Spacer lean on mandrel removal: one change at a time

Student: A nitride spacer stands against an amorphous silicon mandrel, and the mandrel is etched away. I want to predict how the movement of the spacer tip responds to a change of height, width, stiffness or loading. But the etch takes a load away. Why should anything bend?

Lecturer: Because the spacer was in equilibrium with that load. Fix the model first. The spacer is a long line of rectangular cross-section, with height H and width w, clamped to a rigid base. The height z runs upward from the base. The coordinate x runs from the midplane of the spacer toward the core, the space that the mandrel occupies. The mandrel touches the face x = w/2; the other face and the top are free. It exerts a uniform pressure p, positive when it pushes the spacer outward, and a uniform shear traction τ, positive when it pulls the face upward.

The spacer is homogeneous, isotropic and linearly elastic, with Young's modulus E and Poisson's ratio ν. We treat it as a slender beam: cross-sections stay plane and normal to the bent midplane, the normal stress across the width is left out of Hooke's law, slopes are small, and equilibrium is written on the undeformed shape. The strain along the line does not change, so the modulus for bending is E′ = E/(1 − ν²). The bending stiffness per unit length of line is the integral of E′x² across the width, D = E′w³/12. The etch changes neither the dimensions of the spacer nor its stress-free state.

Student: You have left out the built-in stress of the nitride. Doesn't that bend it too?

Lecturer: Write the linear equations once with the mandrel and once without it, and subtract. The built-in strain is the same in both states and drops out, so it influences the movement through the values of p and τ. What remains is a beam loaded by the change of traction. The face ends up free, so that change is the negative of what the mandrel exerted: a pull p toward the core and a downward shear τ. Call the resulting displacement u(z), positive toward the core, and put δ = u(H). We take the spacer to be upright before the etch, so δ is its lean afterward.

Student: The pull I accept. But how can a vertical shear move the tip sideways?

Lecturer: It acts at a distance w/2 from the midplane. Dragging the core-side face downward shortens the fibres on that side relative to those on the other, and the beam curves toward its shorter side, toward the core. Count the bending moment M per unit length of line as positive in that sense. A strip dζ at a height ζ above the section z contributes p(ζ − z)dζ through the pull and τ(w/2)dζ through the shear. Integrating from z to H gives

M(z) = p(H − z)²/2 + τw(H − z)/2.   (1)

The beam equation is D d²u/dz² = M, with u = 0 and du/dz = 0 at the base. Two integrations give

u(z) = pz²(6H² − 4Hz + z²)/(2E′w³) + τz²(3H − z)/(E′w²),   (2)

and at the tip

δ = δₚ + δₛ,  δₚ = 3pH⁴/(2E′w³),  δₛ = 2τH³/(E′w²).   (3)

Student: Give me a reference case to change.

Lecturer: Take H = 80 nm and w = 10 nm. Assume E = 240 GPa and ν = 0.2, so that E′ = 250 GPa, and assume p = 5 MPa and τ = 10 MPa. These are parameters of a model spacer, and all our numbers belong to that model. Then δₚ = 1.23 nm, δₛ = 0.410 nm and δ = 1.64 nm toward the core. The slope of (2) at the tip is 0.028.

In a periodic array with mirror-image spacers on the two sides of each mandrel, every core opening narrows by 2δ at the tips and every opening between neighbouring pairs widens by 2δ. The difference between the two openings changes by 4δ = 6.55 nm.

Student: The shear is the larger traction, yet it gives the smaller movement. Is that right?

Lecturer: Its lever arm is set by the width, while that of the pressure is set by the height. From (3), δₚ/δₛ = 3pH/(4τw), which is 3.0 here. Call the pressure's share of the lean f = δₚ/δ; it is 0.75. Each term of (3) is a product of powers, so for small changes, with p, τ and δ different from zero,

dδ/δ = (3 + f) dH/H − (2 + f) dw/w − dE′/E′ + f dp/p + (1 − f) dτ/τ.   (4)

When p and τ are both positive, f lies between 0 and 1. Each change below starts from the reference case, and whatever is not named stays fixed, the tractions included.

First change: a taller spacer

Student: Raise the height to 96 nm, which is 20 % more. A post tilted by a fixed angle moves its tip in proportion to its height. Why shouldn't the lean grow by the same percentage?

Lecturer: Because the angle grows too. A taller face collects more force, and for the pressure that force also has a longer arm. The moment at the base therefore goes as H² for the pressure and as H for the shear. Going from curvature to displacement brings two more powers of H. Both terms are positive, so the lean increases by a factor between the cube of the height ratio, 1.73, and its fourth power, 2.07. It lies nearer the upper value because the pressure has the larger share. Equation (4) gives an exponent of 3.75 and a first estimate of +75 %.

Student: From (3) I get δₚ = 2.55 nm and δₛ = 0.708 nm, so δ = 3.26 nm. The factor 1.99 is inside your bounds, but the increase is 99 %. Your first estimate is too low.

Lecturer: Equation (4) is the tangent to δ(H). With positive coefficients, both H³ and H⁴ curve upward, so their sum lies above its tangent. For a finite change, weight the two factors with the reference shares: the ratio of leans is f times the fourth power of the height ratio plus (1 − f) times its cube. That reproduces your 1.99.

Second change: a narrower spacer

Student: Now reduce the width to 9 nm. That shortens the lever arm of the shear. Shouldn't at least the shear term fall?

Lecturer: Its moment falls in proportion to w, but the stiffness falls as w³, so the term grows as 1/w². The moment of the pressure contains no w, so that term grows as 1/w³. The lean increases by a factor between 1.23 and 1.37. The exponent in (4) is −2.75, and the first estimate for this 10 % loss of width is +27.5 %.

Student: Equation (3) gives 2.19 nm, an increase of 33.7 %. If other spacers are too wide by the same amount, does the effect at least average out?

Lecturer: At 11 nm the lean is 1.26 nm, a decrease of 23.0 %. Both inverse powers curve upward, so the narrow spacer gains more than the wide one loses. Equal numbers of the two have a mean lean of 1.73 nm, above the 1.64 nm of a spacer with their mean width.

Student: Then how much height must I give up to bring the narrow spacer back to the reference lean?

Lecturer: Set dδ = 0 in (4). This requires dH/H = [(2 + f)/(3 + f)] dw/w, so the height has to fall by a smaller fraction than the width. The estimate is 74.1 nm. Solving (3) for H at the narrow width gives 74.1 nm.

Third change: a smaller copy

Student: Suppose I multiply both height and width by 0.8. The stiffness D drops to 0.512 of its value. Won't the smaller spacer lean more?

Lecturer: Add the two exponents in (4): (3 + f) − (2 + f) = 1, whatever f is. The lean should fall in proportion to the size. To see it for a finite change, divide (3) by H:

δ/H = (3p/(2E′))(H/w)³ + (2τ/E′)(H/w)².   (5)

The right side contains the aspect ratio and the ratios of traction to modulus, and none of them has changed. The smaller spacer bends into a scaled copy of the same shape, with δ = 1.31 nm. If the openings are scaled by the same factor, the lean takes up the same fraction of them as before. Had you scaled the width and kept the height, the aspect ratio would have risen and the lean would be 3.04 nm.

Fourth change: a stiffer spacer

Student: Raise the assumed Young's modulus to 300 GPa at the same ν. Both terms go as 1/E′, so I predict a smaller lean with f unchanged. The factor is 0.80, and (3) gives 1.31 nm. But what if the stiffer spacer also presses harder on the mandrel?

Lecturer: Then you have made more than one change, and (4) tells you how to add them. If p and τ both rise by the same fraction as E′, the contributions are −1, f and 1 − f times that fraction, and they sum to zero. Equation (5) says the same for a finite change, since p/E′ and τ/E′ stay fixed. Your reduction of 20 % is the response at fixed tractions.

Fifth change: the shear reversed

Student: Let the mandrel pull the face downward instead, with the same magnitude. Does the spacer now lean the other way?

Lecturer: The release now drags the core-side face upward, so the shear term points outward. The pressure term still points inward, and it is the larger of the two. The lean keeps its direction and is multiplied by f − (1 − f) = 2f − 1, which is 0.50. Equation (3) gives 0.819 nm. To reverse the lean, the shear must be more negative than the value at which the terms cancel,

τ₀ = −3pH/(4w),   (6)

a downward traction of 30 MPa.

Student: So at τ₀ the spacer stays straight?

Lecturer: No. The two moments in (1) depend differently on z, so they cannot cancel at every height. Put (6) into (2):

u(z) = pz²(H − z)(3H − 2z)/(4E′w³).

This vanishes at the base and the tip and is positive between them. The spacer bows toward the core, by δₚ/24 = 0.0512 nm at half height.

The cancellation is also tied to one height. Keep the shear at τ₀ and change the height to H₁. The pressure term has the higher power, so it should win in a taller spacer and lose in a shorter one. Indeed (3) becomes

δ = 3pH₁³(H₁ − H)/(2E′w³).

At 96 nm the tip moves 0.425 nm toward the core, and at 64 nm it moves 0.126 nm away from it. With opposed tractions, a change of height can thus change the sign of the lean.

The lean δ, divided by its reference value of 1.64 nm, is plotted against H₁/H for τ = 10 MPa, zero, −10 MPa and τ₀ = −30 MPa, with H = 80 nm and with p, w and E′ as in the reference case. Over the heights shown, the first three curves stay positive and rise ever more steeply. The curve for τ₀ crosses zero at the reference height: a shorter spacer leans away from the core, a taller one toward it.

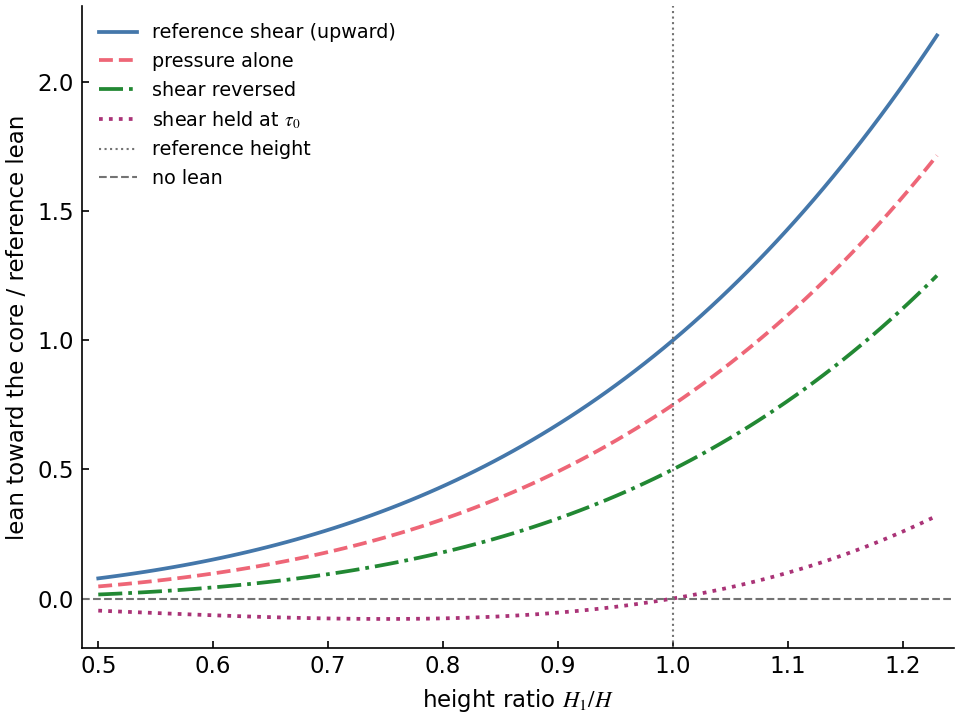

Sixth change: the pressure redistributed

Student: I distrust the uniform pressure. Suppose it rises linearly from zero at the base to 2p at the top. The total force is the same. Why should the tip care?

Lecturer: Because a force high on the spacer bends more of its length, with a longer arm. Integrating the beam equation from the clamp gives δ = (1/D)∫(H − z)M(z)dz, taken from 0 to H. A force p(ζ)dζ at height ζ produces the moment (ζ − z)p(ζ)dζ below that height and none above it. The integral of (H − z)(ζ − z) over z from 0 to ζ is ζ²(3H − ζ)/6. Adding all the strips,

δₚ = (1/(6D)) ∫ p(ζ) ζ²(3H − ζ) dζ,  ζ from 0 to H.   (7)

A uniform pressure gives pH⁴/(8D), which is the first term of (3). The weight ζ²(3H − ζ) increases all the way from base to tip, so moving force upward increases the lean. The whole force pH placed at the tip would give pH⁴/(3D). Your ramp must therefore multiply δₚ by a factor between 1 and 8/3.

Student: With p(ζ) = 2pζ/H the integral gives 11pH⁴/(60D), so the factor is 22/15. Adding the unchanged shear term, I get δ = 2.21 nm, up by 35 %.

Lecturer: Now you can predict the opposite ramp without integrating. The two ramps add up to a uniform pressure 2p, so their factors add up to 2. The ramp that is largest at the base has the factor 8/15 and gives δ = 1.06 nm, down by the same percentage.

Seventh change: a fixed misfit in place of fixed tractions

Student: That leaves my main objection. If the mandrel pushes because it is squeezed, then a spacer that yields relieves the squeeze. How can the pressure stay fixed while I make the spacer taller and easier to bend?

Lecturer: To answer that we need a model of the mandrel. Set τ = 0 and treat the mandrel as independent horizontal springs, bonded to the spacers and acting in both tension and compression. Let it have width b and modulus Eₘ. Its midplane stays in place by symmetry, so each spacer meets a stiffness K = 2Eₘ/b per unit area. Let the unloaded mandrel be wider, by 2Δ at every height, than the gap between the released spacers. With the mandrel in place each spacer stands u(z) outward of its released position, so

p(z) = K(Δ − u(z)).

Here δ = u(H) still denotes the movement on release, and we drop the premise that the spacer was upright beforehand. Reason first. Soft springs hardly move the spacer, so the pressure stays close to KΔ and the H⁴ law should return. Stiff springs push the spacer until their compression is relieved, except near the clamp. The tip should then move by about Δ, whatever the height.

Student: Stiff compared with what?

Lecturer: Differentiating the beam equation twice gives D d⁴u/dz⁴ = K(Δ − u). Define κ = (K/(4D))^(1/4), λ = κH and ξ = κ(H − z); the number λ makes the comparison. The difference g = Δ − u obeys d⁴g/dξ⁴ = −4g. At the free top the moment and the transverse force vanish, so the second and third derivatives of g are zero at ξ = 0. The solutions with that property are

g = A cosh ξ cos ξ + B(cosh ξ sin ξ + sinh ξ cos ξ).

The clamp requires g = Δ and dg/dξ = 0 at ξ = λ. With N = cosh²λ + cos²λ, these two conditions give

A = 2Δ cosh λ cos λ/N,  B = Δ(cosh λ sin λ − sinh λ cos λ)/N.

At the tip g = A, so

δ = Δ − A = Δ(cosh λ − cos λ)²/(cosh²λ + cos²λ).   (8)

For small λ this tends to Δλ⁴/2 = KΔH⁴/(8D), which is (3) with p = KΔ. For any λ, the expression for A shows that δ differs from Δ by at most 2Δ/cosh λ, and that δ is below Δ where cos λ is positive and above it where cos λ is negative.

Student: Then repeat the first change with this mandrel.

Lecturer: Assume b = 30 nm, Eₘ = 100 GPa and Δ = 0.1 nm. At the reference height λ = 7.57, and at 96 nm it is 9.08. Both movements must lie within 0.21 % of Δ, which limits the size of the effect. The cosine is positive at the first value and negative at the second, so the effect is an increase. Equation (8) gives 0.09994 nm and 0.10004 nm.

Student: The spacer is taller and its tip moves hardly any farther. Doesn't that contradict (3)?

Lecturer: Equation (3) has uniform tractions as a premise, and this pressure is not uniform. At the reference height it is KΔ = 667 MPa at the base, where the weight in (7) vanishes, and KA = 0.39 MPa at the tip, where the weight is largest. Put the whole profile Kg into (7) and you recover (8). The same 20 % of extra height raises the pressure-driven movement by 107 % when a uniform pressure is held fixed, and by 0.10 % when the misfit of this model mandrel is held fixed.